\section*{Planar arrays of dipoles: Topping sums and in-plane order}

\subsection*{Problem}

A monolayer of CO on NaCl(100) is modelled as an infinite planar array of identical point dipoles. NaCl has the rock-salt structure with the cubic lattice constant $a_{\mathrm c} = 5.64$~\AA{} (compiled value at 300~K, listed by Wikipedia). The model has these premises:
\begin{itemize}
\item One molecule sits above each Na$^+$ ion of an unreconstructed (100) face, and all molecules are at the same height.
\item Each molecule is a rigid dipole of the assumed magnitude $\mu = 0.1$~D, that is $3.34 \times 10^{-31}$~C\,m. It has no polarizability and no higher multipoles, and its orientation is prescribed.
\item The crystal fixes the positions and is not polarized, so the dipoles interact as in vacuum.
\end{itemize}
All energies below are those of this model. SI units are used, and the zero of energy is that of infinitely separated dipoles.

\begin{enumerate}
\item[(a)] Show that the sum of $r^{-3}$ over a planar lattice converges absolutely, and evaluate it for the square and the triangular lattice.
\item[(b)] Find the energy per molecule when all dipoles are normal to the surface and when all point in one direction in the plane. At which common tilt does the energy vanish?
\item[(c)] Find the energy per molecule when the dipoles point along nearest-neighbour rows and successive rows point in opposite directions. Is this arrangement lower in energy than the uniform in-plane one?
\item[(d)] Repeat (b) and (c) for a triangular layer with the same number of molecules per area.
\end{enumerate}

\subsection*{Result}

Let $a$ be the nearest-neighbour distance of the array, and define the energy scale
\begin{equation}
E_{\mathrm d} = \frac{\mu^2}{4\pi\varepsilon_0 a^3}.
\label{eq:scale}
\end{equation}
The sum of $r^{-3}$ from one site to all others equals $S/a^3$, where the Topping sum $S$ is
\begin{equation}
S_{\mathrm{sq}} = 4\,\zeta(\tfrac32)\,\beta(\tfrac32) = 9.0336,
\qquad
S_{\mathrm{tr}} = 6\,\zeta(\tfrac32)\,L_{-3}(\tfrac32) = 11.0342
\label{eq:topping}
\end{equation}
for the square and the triangular lattice. Here $\zeta$ is the Riemann zeta function, and $\beta$ and $L_{-3}$ are the Dirichlet series defined in step 3. Parallel dipoles tilted by $\theta$ from the surface normal have the energy per dipole
\begin{equation}
u(\theta) = \frac{S}{4}\,\bigl(3\cos^2\theta - 1\bigr)\,E_{\mathrm d},
\label{eq:tilt}
\end{equation}
whatever their azimuth. The normal and the uniform in-plane arrangement therefore have
\begin{equation}
u_\perp = +\frac{S}{2}\,\frac{\mu^2}{4\pi\varepsilon_0 a^3},
\qquad
u_\parallel = -\frac{S}{4}\,\frac{\mu^2}{4\pi\varepsilon_0 a^3}.
\label{eq:limits}
\end{equation}
For the model monolayer, $u_\perp = 0.444$~meV and $u_\parallel = -0.222$~meV, and the energy vanishes at $\theta = 54.7^\circ$. Alternating rows have $u_{\mathrm{alt}} = -0.251$~meV and lie below the uniform in-plane arrangement. On the triangular lattice the order of these two arrangements is reversed.

\subsection*{Solution}

\paragraph{1. Lattices and pair energy.}
Take the $z$ axis along the surface normal and the $x$ axis along a nearest-neighbour direction. The sites of both lattices are
\begin{equation}
\mathbf r_{mn} = a\,(m + ns,\; nh,\; 0), \qquad m, n \text{ integers},
\label{eq:sites}
\end{equation}
with $(s,h) = (0,1)$ for the square lattice and $(s,h) = (1/2,\sqrt3/2)$ for the triangular lattice. The index $n$ labels rows parallel to $x$. Neighbouring rows are a distance $ha$ apart and are shifted by $sa$, and the area per site is $ha^2$. Since $s^2+h^2=1$, the reduced distance $\rho_{mn} = |\mathbf r_{mn}|/a$ obeys
\begin{equation}
\rho_{mn}^2 = (m+ns)^2 + n^2h^2 = m^2 + 2smn + n^2 .
\label{eq:rho}
\end{equation}

The dipole--dipole term of the multipole expansion follows from the Coulomb kernel $1/(4\pi\varepsilon_0|\mathbf r_1-\mathbf r_2|)$ by applying $\boldsymbol\mu_1\cdot\nabla_1$ and $\boldsymbol\mu_2\cdot\nabla_2$. With $\mathbf r = \mathbf r_2-\mathbf r_1$ and $\hat{\mathbf r}=\mathbf r/r$ it is
\begin{equation}
U = -\frac{(\boldsymbol\mu_1\cdot\nabla)(\boldsymbol\mu_2\cdot\nabla)}{4\pi\varepsilon_0}\,\frac1r
= \frac{\boldsymbol\mu_1\cdot\boldsymbol\mu_2 - 3(\boldsymbol\mu_1\cdot\hat{\mathbf r})(\boldsymbol\mu_2\cdot\hat{\mathbf r})}{4\pi\varepsilon_0 r^3}.
\label{eq:pair}
\end{equation}
In each arrangement of the problem all sites have the same interaction energy with the rest of the array. Each pair is shared by two dipoles, so the energy per dipole is
\begin{equation}
u = \frac12 \sum_{(m,n)\ne(0,0)} U_{mn},
\label{eq:half}
\end{equation}
where $U_{mn}$ is the pair energy of the dipoles at the origin and at $\mathbf r_{mn}$.

\paragraph{2. Absolute convergence.}
The Topping sum is defined by
\begin{equation}
S = \sum_{(m,n)\ne(0,0)} \rho_{mn}^{-3}.
\label{eq:Sdef}
\end{equation}
Group the sites into shells of fixed $p=\max(|m|,|n|)$; shell $p$ contains $8p$ sites. Equation~\eqref{eq:rho} gives $\rho_{mn}\ge h|n|$, and its symmetry in $m$ and $n$ gives $\rho_{mn}\ge h|m|$. Hence $\rho_{mn}\ge hp$, and the shells beyond any $P\ge1$ contribute
\begin{equation}
\sum_{\max(|m|,|n|)>P}\rho_{mn}^{-3} \le \frac{8}{h^3}\sum_{p>P}\frac1{p^2} < \frac{8}{h^3P}.
\label{eq:tail}
\end{equation}
This bound tends to zero as $P$ grows, so the positive series \eqref{eq:Sdef} converges.

The numerator in Eq.~\eqref{eq:pair} is the bilinear form of the matrix $1-3\hat{\mathbf r}\hat{\mathbf r}^{\mathsf T}$, whose eigenvalues are $1$, $1$ and $-2$. It follows that $|U_{mn}|\le 2E_{\mathrm d}\,\rho_{mn}^{-3}$ for any orientations. The sum \eqref{eq:half} thus converges absolutely. Its terms may be taken in any order, and every growing sequence of patches that exhausts the lattice gives the same value, whatever the shape of the patches.

\paragraph{3. The Topping sums.}
On both lattices $\rho_{mn}^2$ is an integer $N$. By Jacobi's two-square theorem, the number of integer pairs with $m^2+n^2=N\ge1$ is $4\sum_{d|N}\chi_4(d)$. Here $\chi_4(d)$ is $+1$ for $d\equiv1$ and $-1$ for $d\equiv3 \pmod 4$, and it is zero for even $d$. By Dirichlet's corresponding theorem for the form $m^2+mn+n^2$, the number of pairs on the triangular lattice is $6\sum_{d|N}\chi_3(d)$, where $\chi_3(d)$ is $+1$, $-1$ and $0$ for $d\equiv1$, $2$ and $0 \pmod 3$. Writing $N=ld$ turns each lattice sum into a product:
\begin{equation}
S_{\mathrm{sq}} = 4\sum_{l=1}^\infty\frac1{l^{3/2}}\sum_{d=1}^\infty\frac{\chi_4(d)}{d^{3/2}},
\qquad
S_{\mathrm{tr}} = 6\sum_{l=1}^\infty\frac1{l^{3/2}}\sum_{d=1}^\infty\frac{\chi_3(d)}{d^{3/2}}.
\label{eq:product}
\end{equation}
The sum over $l$ is $\zeta(\tfrac32)=2.61238$. The sums over $d$ define $\beta(\tfrac32)$ and $L_{-3}(\tfrac32)$, which proves Eq.~\eqref{eq:topping}.

To evaluate them, insert $d^{-3/2} = (2/\sqrt\pi)\int_0^\infty\sqrt x\,e^{-dx}\,\mathrm dx$. The geometric series $\sum_d\chi(d)e^{-dx}$ equals $(e^{-x}-e^{-3x})/(1-e^{-4x})$ for $\chi_4$ and $(e^{-x}-e^{-2x})/(1-e^{-3x})$ for $\chi_3$. After common factors are cancelled,
\begin{align}
\beta(\tfrac32) &= \frac{2}{\sqrt\pi}\int_0^\infty\frac{\sqrt x\,\mathrm dx}{2\cosh x} = 0.864503,\\
L_{-3}(\tfrac32) &= \frac{2}{\sqrt\pi}\int_0^\infty\frac{\sqrt x\,\mathrm dx}{1+2\cosh x} = 0.703968.
\end{align}
These give $S_{\mathrm{sq}}=9.0336$ and $S_{\mathrm{tr}}=11.0342$, the answer to (a). Direct addition of the first ten shells of the square lattice gives $8.495$. The remainder, $0.538$, obeys the bound $8/10$ of Eq.~\eqref{eq:tail}.

\paragraph{4. Parallel dipoles.}
Let every dipole be $\boldsymbol\mu=\mu(\sin\theta\cos\varphi_0,\sin\theta\sin\varphi_0,\cos\theta)$, and let $\varphi_{mn}$ be the azimuth of $\mathbf r_{mn}$. Because $\hat{\mathbf r}$ lies in the plane, $\boldsymbol\mu\cdot\hat{\mathbf r}=\mu\sin\theta\cos(\varphi_{mn}-\varphi_0)$. Equations~\eqref{eq:pair} and \eqref{eq:half} give
\begin{equation}
u(\theta)=\frac{E_{\mathrm d}}{2}\sum_{(m,n)\ne(0,0)}\frac{1-3\sin^2\theta\,\cos^2(\varphi_{mn}-\varphi_0)}{\rho_{mn}^3}.
\label{eq:uniform}
\end{equation}
A rotation by $2\pi/M$ about the origin maps the lattice onto itself, with $M=4$ for the square and $M=6$ for the triangular lattice. By step 2 the sites may be collected into sets of $M$ that are related by these rotations and share one distance. Within such a set, for any angle $\psi$,
\begin{equation}
\sum_{j=0}^{M-1}\cos^2\!\Bigl(\psi+\frac{2\pi j}{M}\Bigr)
=\frac M2+\frac12\,\mathrm{Re}\Bigl[e^{2i\psi}\sum_{j=0}^{M-1}e^{4\pi ij/M}\Bigr]=\frac M2,
\end{equation}
since the geometric sum vanishes for $M=4$ and $M=6$. The squared cosine in Eq.~\eqref{eq:uniform} may therefore be replaced by $1/2$, and $\varphi_0$ drops out:
\begin{equation}
u(\theta)=\frac{S}{2}\Bigl(1-\frac32\sin^2\theta\Bigr)E_{\mathrm d}
=\frac S4\,\bigl(3\cos^2\theta-1\bigr)E_{\mathrm d}.
\end{equation}
This is Eq.~\eqref{eq:tilt}. Setting $\theta=0$ and $\theta=\pi/2$ yields Eq.~\eqref{eq:limits}, and the energy vanishes at $\cos^2\theta=1/3$ on both lattices.

\paragraph{5. Dipoles along rows.}
Let the dipoles of row $n$ be $\sigma^n\mu\,\hat{\mathbf x}$, with $\sigma=+1$ for the uniform arrangement and $\sigma=-1$ for alternating rows. Two dipoles along $+x$ with the separation $a(x,y,0)$ have the energy $E_{\mathrm d}f(x,y)$, where
\begin{equation}
f(x,y)=\frac{y^2-2x^2}{(x^2+y^2)^{5/2}}=-\frac{\partial^2}{\partial x^2}\,\frac1{\sqrt{x^2+y^2}}.
\label{eq:f}
\end{equation}
The row through the origin contributes $\sum_{m\ne0}f(m,0)=-4\zeta(3)$ to the lattice sum.

For the other rows $y\ne0$, so $f$ is smooth in $x$ and decays as $|x|^{-3}$, and Poisson's summation formula applies. For $q\neq0$ the Fourier transform of $(x^2+y^2)^{-1/2}$ is $2K_0(|qy|)$, where $K_0$ is the modified Bessel function of the second kind. Two integrations by parts then give
\begin{equation}
\int_{-\infty}^{\infty}f(x,y)\,e^{-iqx}\,\mathrm dx=2q^2K_0(|qy|).
\end{equation}
At $q=0$ the integral is zero, because $f$ is the derivative of a function that vanishes at infinity. Poisson's formula samples the transform at $q=2\pi k$ with integer $k$. Combining $k$ with $-k$ gives, for row $n\ge1$,
\begin{equation}
G_n=\sum_{m=-\infty}^{\infty}f(m+ns,nh)=16\pi^2\sum_{k=1}^\infty k^2K_0(2\pi knh)\cos(2\pi kns).
\label{eq:row}
\end{equation}
Rows $n$ and $-n$ contribute equally, so Eq.~\eqref{eq:half} becomes
\begin{equation}
\frac{u_\sigma}{E_{\mathrm d}}=-2\zeta(3)+\sum_{n=1}^\infty\sigma^nG_n ,
\label{eq:rows}
\end{equation}
with $u_{+1}=u_\parallel$ and $u_{-1}=u_{\mathrm{alt}}$. The two arrangements differ by
\begin{equation}
u_\parallel-u_{\mathrm{alt}}=2E_{\mathrm d}\sum_{n\ \mathrm{odd}}G_n .
\label{eq:diff}
\end{equation}

The sign of this difference follows from $K_0(x)=\int_0^\infty e^{-x\cosh t}\,\mathrm dt$, which shows that $K_0(x)>0$ and that $K_0(x+\delta)\le e^{-\delta}K_0(x)$ for $x>0$ and $\delta\ge0$. On the square lattice every cosine in Eq.~\eqref{eq:row} equals 1. All $G_n$ are then positive, and $u_{\mathrm{alt}}<u_\parallel$. On the triangular lattice the cosine equals $(-1)^k$ for odd $n$. The series then alternates and begins with a negative term, and the ratio of the magnitudes of successive terms is at most $4e^{-\sqrt3\pi}=0.0173$. Hence $G_n<0$ for odd $n$, and $u_\parallel<u_{\mathrm{alt}}$. The shift of neighbouring rows by half a spacing thus reverses the sign of their coupling.

Numerically, the row through the origin gives $-2\zeta(3)=-2.4041$, and the adjacent row has $G_1=0.1455$ on the square and $G_1=-0.3555$ on the triangular lattice. Summing Eq.~\eqref{eq:rows} over $k,n\le4$ gives
\begin{align}
\text{square:}\quad & u_\parallel/E_{\mathrm d}=-2.2584, & u_{\mathrm{alt}}/E_{\mathrm d}&=-2.5494,\\
\text{triangular:}\quad & u_\parallel/E_{\mathrm d}=-2.7585, & u_{\mathrm{alt}}/E_{\mathrm d}&=-2.0475.
\end{align}
The two values of $u_\parallel/E_{\mathrm d}$ reproduce $-S/4$ without use of the theorems of step 3.

The energy per dipole $u_\sigma/E_{\mathrm d}$ of Eq.~\eqref{eq:rows} is plotted against the row shift $s$, with $h=\sqrt{1-s^2}$, so that the nearest-neighbour distance $a$ stays fixed while the lattice is deformed from square ($s=0$) to triangular ($s=1/2$). The two arrangements lie almost symmetrically about the value $-2.4041$ of an isolated row, because the coupling $G_1$ of adjacent rows dominates the sum. The curves cross close to $s=1/4$, where the leading term of $G_1$ changes sign: alternating rows are lower in energy at smaller shifts, and the uniform arrangement is lower at larger ones.

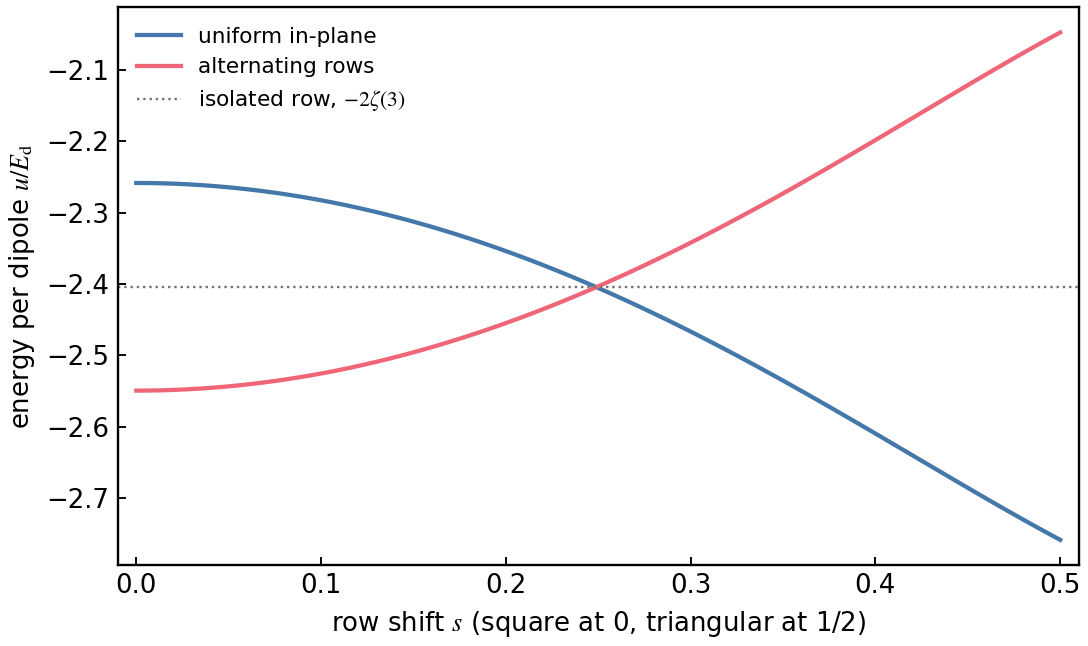

\paragraph{6. Numbers for the monolayer.}
The cations of the rock-salt structure form a face-centred cubic lattice. In a (100) plane they occupy the corners and the centres of squares of side $a_{\mathrm c}$. The molecules therefore form a square lattice with
\begin{equation}
a=\frac{a_{\mathrm c}}{\sqrt2}=3.988\ \text{\AA},
\qquad
\frac1{a^2}=6.29\ \mathrm{nm^{-2}}.
\end{equation}
The energy scale \eqref{eq:scale} is
\begin{equation}
E_{\mathrm d}=\frac{\mu^2/(4\pi\varepsilon_0)}{a^3}
=\frac{1.000 \times 10^{-51}\ \mathrm{J\,m^3}}{6.343 \times 10^{-29}\ \mathrm{m^3}}
=1.577 \times 10^{-23}\ \mathrm J=0.0984\ \mathrm{meV}.
\end{equation}
For (b), Eq.~\eqref{eq:limits} gives
\begin{align}
u_\perp&=4.517\times0.09840\ \mathrm{meV}=0.444\ \mathrm{meV},\\
u_\parallel&=-2.258\times0.09840\ \mathrm{meV}=-0.222\ \mathrm{meV}.
\end{align}
Turning all dipoles together from the normal into the plane lowers the energy by $\tfrac34S_{\mathrm{sq}}E_{\mathrm d}=0.667$~meV per molecule. The energy passes through zero at $\theta=\arccos(1/\sqrt3)=54.7^\circ$.

For (c), Eq.~\eqref{eq:rows} gives
\begin{equation}
u_{\mathrm{alt}}=-2.549\times0.09840\ \mathrm{meV}=-0.251\ \mathrm{meV}.
\end{equation}
This lies $0.0286$~meV per molecule below $u_\parallel$. Uniform in-plane alignment has the lowest energy among the parallel arrangements, by Eq.~\eqref{eq:tilt}, but it is not the ground state of the square array.

\paragraph{7. The triangular layer of equal density.}
For (d), equal areas per molecule require $(\sqrt3/2)\,a_{\mathrm{tr}}^2=a^2$. The spacing and the energy scale of the triangular layer are then
\begin{equation}
a_{\mathrm{tr}}=\Bigl(\frac2{\sqrt3}\Bigr)^{1/2}a=4.285\ \text{\AA},
\qquad
E_{\mathrm{d,tr}}=\Bigl(\frac{\sqrt3}{2}\Bigr)^{3/2}E_{\mathrm d}=0.0793\ \mathrm{meV}.
\end{equation}
Equations~\eqref{eq:limits} and \eqref{eq:rows} give the following energies per molecule, each reduced value referring to the energy scale of its own lattice.

\begin{center}
\begin{tabular}{llrr}
\hline
Lattice & Arrangement & $u/E_{\mathrm d}$ & $u$ (meV)\\
\hline
square & normal & $4.517$ & $0.444$\\
square & uniform in-plane & $-2.258$ & $-0.222$\\
square & alternating rows & $-2.549$ & $-0.251$\\
triangular & normal & $5.517$ & $0.438$\\
triangular & uniform in-plane & $-2.759$ & $-0.219$\\
triangular & alternating rows & $-2.047$ & $-0.162$\\
\hline
\end{tabular}
\end{center}

At equal density, the energy of parallel dipoles on the triangular lattice is that on the square lattice multiplied by
\begin{equation}
\frac{S_{\mathrm{tr}}}{S_{\mathrm{sq}}}\Bigl(\frac{\sqrt3}{2}\Bigr)^{3/2}=0.984,
\end{equation}
so the larger spacing outweighs the larger Topping sum. The energy vanishes at the same tilt as before. In the triangular layer the uniform in-plane arrangement lies $0.0564$~meV per molecule below the alternating rows.
\end{document}